# Isotropic and multipolar exchange in tensor form

A pair interaction between two localised spins splits into products of dipoles, quadrupoles and higher multipoles. This form shows which couplings symmetry permits and what a biquadratic term contains. The derivation ends with a model pair of Mn²⁺ dopants in MgO.

## 1. Premises and conventions

- Two sites, 1 and 2, each carry a spin $S$ with $d=2S+1$ states. Spin operators are dimensionless, $[S^a,S^b]=i\epsilon_{abc}S^c$, and $X=S(S+1)$.
- The spherical tensors $T_{kq}$ on one site have $k=0,\dots,2S$ and $q=-k,\dots,k$. They are orthonormal, $\mathrm{Tr}(T_{kq}^\dagger T_{k'q'})=\delta_{kk'}\delta_{qq'}$, with phases such that $T_{kq}^\dagger=(-1)^qT_{k,-q}$.
- The scalar product is $T_k(1)\cdot T_k(2)=\sum_q T_{kq}(1)\,T_{kq}(2)^\dagger$.

Since $\sum_{k=0}^{2S}(2k+1)=d^2$, the tensors form a basis of all operators on one site. Products of one tensor from each site therefore form a basis of all pair operators.

For each $k$, a unitary combination of the $T_{kq}$ gives Hermitian components $O_{k\nu}$. Unitarity leaves the scalar product unchanged: $T_k(1)\cdot T_k(2)=\sum_\nu O_{k\nu}(1)O_{k\nu}(2)$.

## 2. What symmetry permits

A general Hermitian pair interaction is

$$H=\sum_{k\nu,k'\nu'}J_{k\nu,k'\nu'}\,O_{k\nu}(1)\,O_{k'\nu'}(2),$$

with real coefficients, because the products are Hermitian and linearly independent.

**Time reversal.** Each $O_{k\nu}$ is a real combination of symmetrised products of $k$ spin components. Time reversal changes the sign of every spin component, so $O_{k\nu}\to(-1)^kO_{k\nu}$. If $H$ is invariant, as without a magnetic field, each surviving term has $(-1)^{k+k'}=1$: the sum $k+k'$ is even.

**Isotropy.** Now let $H$ also be invariant under joint rotations of both spins. The product of ranks $k$ and $k'$ contains a scalar if and only if $k=k'$, and then once. Hence

$$H=\sum_{k=0}^{2S}\hat J_k\,T_k(1)\cdot T_k(2).\tag{1}$$

## 3. The swap operator

Let $E_{ab}=|a\rangle\langle b|$. The operator $P=\sum_{ab}E_{ab}(1)E_{ab}(2)^\dagger$ acts as

$$P\,|c\rangle|d'\rangle=\sum_{ab}\delta_{bc}\,\delta_{ad'}\,|a\rangle|b\rangle=|d'\rangle|c\rangle,$$

so it swaps the two spin states. The $E_{ab}$ are orthonormal under the trace, so $T_{kq}=\sum_{ab}U_{kq,ab}E_{ab}$ with unitary $U$. Then

$$\sum_{kq}T_{kq}(1)T_{kq}(2)^\dagger=\sum_{ab,a'b'}\Big(\sum_{kq}U_{kq,ab}U^*_{kq,a'b'}\Big)E_{ab}(1)E_{a'b'}(2)^\dagger=P.\tag{2}$$

The swap is thus the case of (1) in which every $\hat J_k$ equals 1.

## 4. The biquadratic term

Define the quadrupole

$$Q^{ab}=S^aS^b+S^bS^a-\tfrac23X\delta_{ab},\qquad Q_1\cdot Q_2=\tfrac12\sum_{ab}Q_1^{ab}Q_2^{ab}.$$

The factor $\tfrac12$ makes $Q_1\cdot Q_2$ the sum over the five components $S_x^2-S_y^2$, $(3S_z^2-X)/\sqrt3$, $S_xS_y+S_yS_x$, $S_yS_z+S_zS_y$ and $S_zS_x+S_xS_z$.

Split a product of spin components into its symmetric traceless, antisymmetric and trace parts:

$$S^aS^b=\tfrac12Q^{ab}+\tfrac i2\epsilon_{abc}S^c+\tfrac13X\delta_{ab}.$$

Operators on different sites commute, so $(\mathbf S_1\cdot\mathbf S_2)^2=\sum_{ab}S_1^aS_1^b\,S_2^aS_2^b$. Cross terms between the three parts vanish when summed over $a$ and $b$. The remaining terms are:

- quadrupole: $\tfrac14\sum_{ab}Q_1^{ab}Q_2^{ab}=\tfrac12Q_1\cdot Q_2$;
- dipole: $(\tfrac i2)^2\cdot2\,\mathbf S_1\cdot\mathbf S_2=-\tfrac12\mathbf S_1\cdot\mathbf S_2$, from $\sum_{ab}\epsilon_{abc}\epsilon_{abd}=2\delta_{cd}$;
- scalar: $3\cdot X^2/9=X^2/3$.

Therefore, for any $S$,

$$(\mathbf S_1\cdot\mathbf S_2)^2=\tfrac12Q_1\cdot Q_2-\tfrac12\mathbf S_1\cdot\mathbf S_2+\tfrac13X^2.\tag{3}$$

**Normalisation.** To read off $\hat J_k$, we need the trace of one squared component. Rotations connect the components of a given rank, so one component per rank suffices. With $\sum_m m^2=dX/3$ and $\sum_m m^4=dX(3X-1)/15$,

$$N_1=\mathrm{Tr}\,S_z^2=\frac{dX}{3},\qquad N_2=\tfrac13\mathrm{Tr}(3S_z^2-X)^2=\frac{dX(4X-3)}{15}.$$

Thus $\mathbf S_1\cdot\mathbf S_2=N_1\,T_1(1)\cdot T_1(2)$ and $Q_1\cdot Q_2=N_2\,T_2(1)\cdot T_2(2)$.

**Spin 1.** Here $X=2$ and $N_1=N_2=2$. Equation (2) becomes $P=\tfrac13+\tfrac12\mathbf S_1\cdot\mathbf S_2+\tfrac12Q_1\cdot Q_2$. Eliminating the quadrupole with (3) gives

$$P=\mathbf S_1\cdot\mathbf S_2+(\mathbf S_1\cdot\mathbf S_2)^2-1.$$

## 5. Which ranks one-electron transfer produces

Let the ions be coupled by transfer of one electron between shells of orbital momentum $l$, treated to second order. An electron moves from site 2 to site 1 and back. The effective interaction is a sum of products

$$\big(P_0\,c_{1\alpha}\Pi_n c_{1\beta}^\dagger P_0\big)\big(P_0\,c_{2\gamma}^\dagger\Pi_{n'}c_{2\delta}P_0\big),$$

plus the same with the sites exchanged. Here $P_0$ projects on the ground level, and $\Pi_n$, $\Pi_{n'}$ project on intermediate ionic multiplets.

**General bound.** Take free-ion multiplets, whose projectors are rotational scalars, and a ground level of angular momentum $J_0$. Each electron operator carries angular momentum at most $l+\tfrac12$, so two of them on one site reach rank $2l+1$ at most. A level with $2J_0+1$ states supports ranks up to $2J_0$. Each site therefore has

$$k\le\min(2J_0,\,2l+1).$$

**Orbital singlet without spin–orbit coupling.** The projectors are now spin scalars, even in a crystal field. The ground level has spin states alone, and two electron operators of spin $\tfrac12$ combine to spin rank 0 or 1. Hence $k\le1$. For example, removing a spin-up electron from $S=\tfrac52$ to reach intermediate spin 2 has a weight proportional to $(S+m)/2S$. This is linear in $m$, so it contains a scalar and a dipole but no quadrupole.

Under these premises second-order transfer gives no biquadratic term. Such a term must come from a process outside them.

## 6. Illustration: a Mn²⁺ pair in MgO

Model each Mn²⁺ ion as a $3d^5$ orbital singlet with $S=\tfrac52$, so $d=6$ and $X=\tfrac{35}{4}$. The pair is isotropic, and the MgO host enters through two parameters:

$$H=J\,\mathbf S_1\cdot\mathbf S_2-B\,(\mathbf S_1\cdot\mathbf S_2)^2,$$

with assumed values $J=$ 1 meV and $B=$ 0.05 meV. All results below belong to this model.

**Tensor couplings.** Inserting (3) gives

$$H=\Big(J+\frac B2\Big)\mathbf S_1\cdot\mathbf S_2-\frac B2\,Q_1\cdot Q_2-\frac{BX^2}{3}.$$

The biquadratic term thus raises the dipole coupling by $B/2$, which is 2.50 % of $J$. With $N_1=$ 17.5 and $N_2=$ 112, the couplings in (1) are

$$\hat J_1=N_1\Big(J+\frac B2\Big),\qquad \hat J_2=-\frac{N_2B}{2},$$

or $\hat J_1=$ 17.9 meV and $\hat J_2=$ −2.80 meV. Ranks 3, 4 and 5 have zero coupling, so this $H$ is not a multiple of the swap plus a constant.

**Share of the quadrupoles.** The products $T_{kq}(1)T_{kq}(2)^\dagger$ are orthonormal under the pair trace. Without its constant, the interaction has squared norm $\mathrm{Tr}\,H'^2=3\hat J_1^2+5\hat J_2^2$. The quadrupole share is

$$\frac{5\hat J_2^2}{3\hat J_1^2+5\hat J_2^2},$$

which is 3.90 %.

**Energy levels.** For total spin $F=0,\dots,5$, squaring $\mathbf F=\mathbf S_1+\mathbf S_2$ gives the eigenvalue $x_F=\tfrac12[F(F+1)-2X]$ of $\mathbf S_1\cdot\mathbf S_2$. The energies are $E_F=Jx_F-Bx_F^2$. Since $x_F-x_{F-1}=F$ and $x_F+x_{F-1}=F^2-2X$,

$$E_F-E_{F-1}=F\,\big[J+B(2X-F^2)\big].$$

| $F$ | $E_F-E_{F-1}$ (meV) | $(E_F-E_{F-1})/F$ (meV) |
|---|---|---|
| 1 | 1.82 | 1.82 |
| 2 | 3.35 | 1.68 |
| 3 | 4.28 | 1.43 |
| 4 | 4.30 | 1.07 |
| 5 | 3.12 | 0.625 |

All intervals are positive, so the singlet $F=0$ is the ground state. For $B=0$ the last column would be constant at $J$. Its decrease with $F$ is linear in $F^2$, with slope $-B$. Two intervals therefore determine both $J$ and $B$, and through them the dipole and quadrupole couplings of the pair.

The five intervals, each divided by $F$, lie on a falling straight line when plotted against $F^2$, here for $J=$ 1 meV and $B=$ 0.05 meV. The line crosses the constant value $J$ of the pure dipole coupling at $F^2=2X=$ 17.5, so the biquadratic term widens the intervals up to $F=4$ and narrows only the last one.

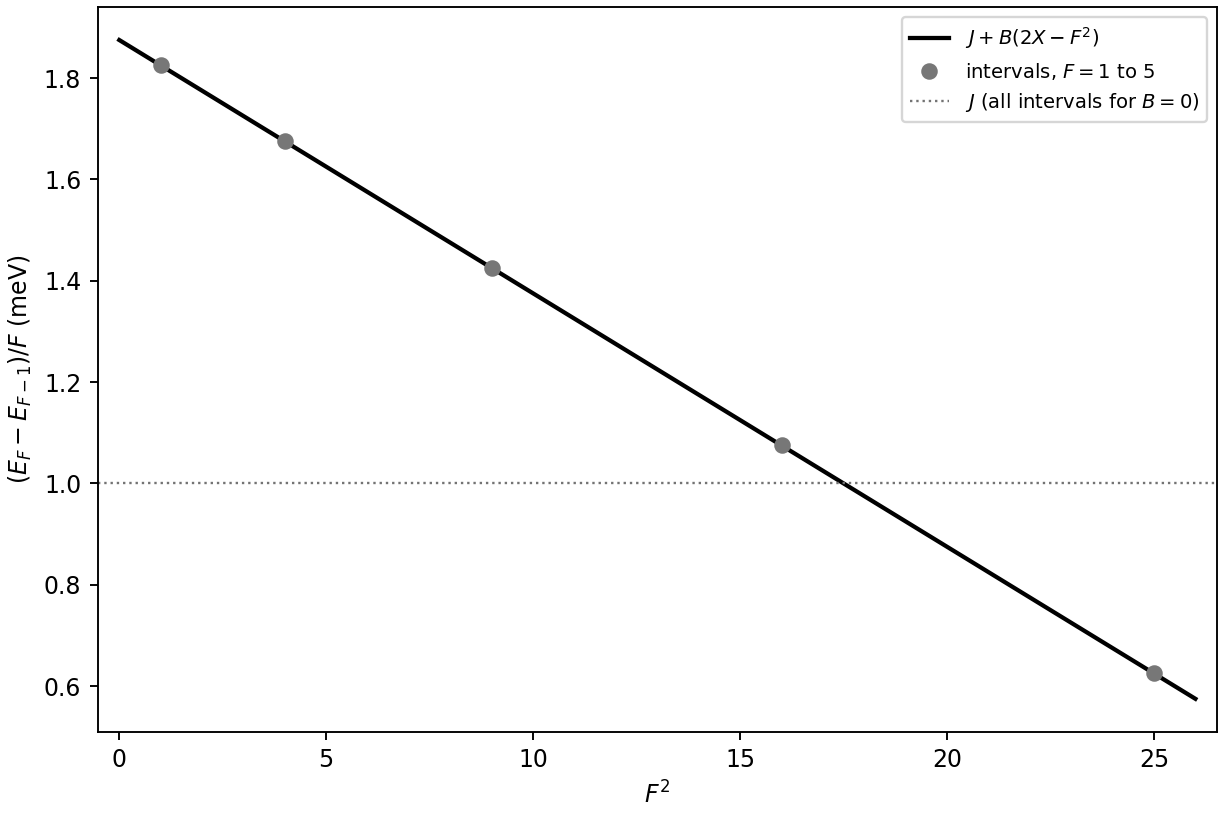

